Six identical, very thin quantum wells stand a distance $d$ apart, half a wavelength of light at their exciton frequency $\omega_0$. Panel (a) shows a chosen pattern of exciton dipoles, and panel (b) the sum of the light waves they emit. From the shape of the solid curve alone, decide whether this excitation radiates. Then name the simplest pieces it is built from, and say how many independent ones six wells allow.

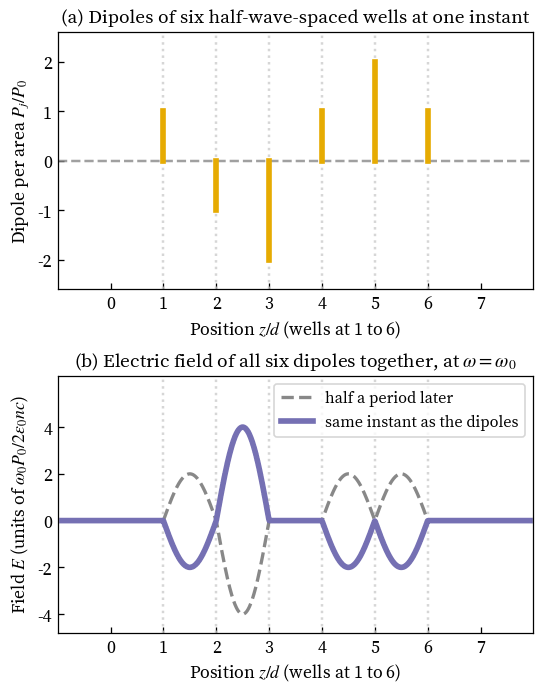

**Answer.** It is dark. The pieces are pairs of neighbouring wells with equal dipoles, and there are five.

**Reasoning.** Look outside the stack, left of well 1 and right of well 6. A travelling wave cannot be zero along a whole stretch, so no light leaves. The field also vanishes at every well, so it does not act back on the dipoles, which keep oscillating at $\omega_0$.

Now take one lobe. Two equal dipoles half a wavelength apart cancel outside, because one wave arrives half a period late. Between them, their opposite-running waves form a single standing lobe. A pair of strength $+1$ makes a lobe of height $-2$, in the units drawn.

Each lobe therefore reveals its pair: halve its height and reverse the sign. A well between two lobes belongs to both pairs, and its dipole is their sum. For well 2, the lobes of $-2$ and $+4$ give $+1-2=-1$, as the bar in (a) confirms. Try well 5 the same way before looking up at its bar.

One gap holds no lobe. Its pair is absent, so the wells on either side of it form two groups, each dark by itself.

Every pair fills a gap of its own, so none can be composed from the others: five gaps, five independent dark modes. All share the frequency $\omega_0$, which is why any mixture, including this one, is again a mode. The sixth mode, with dipoles of alternating sign, radiates. This perfect darkness assumes exact spacing and no losses other than light.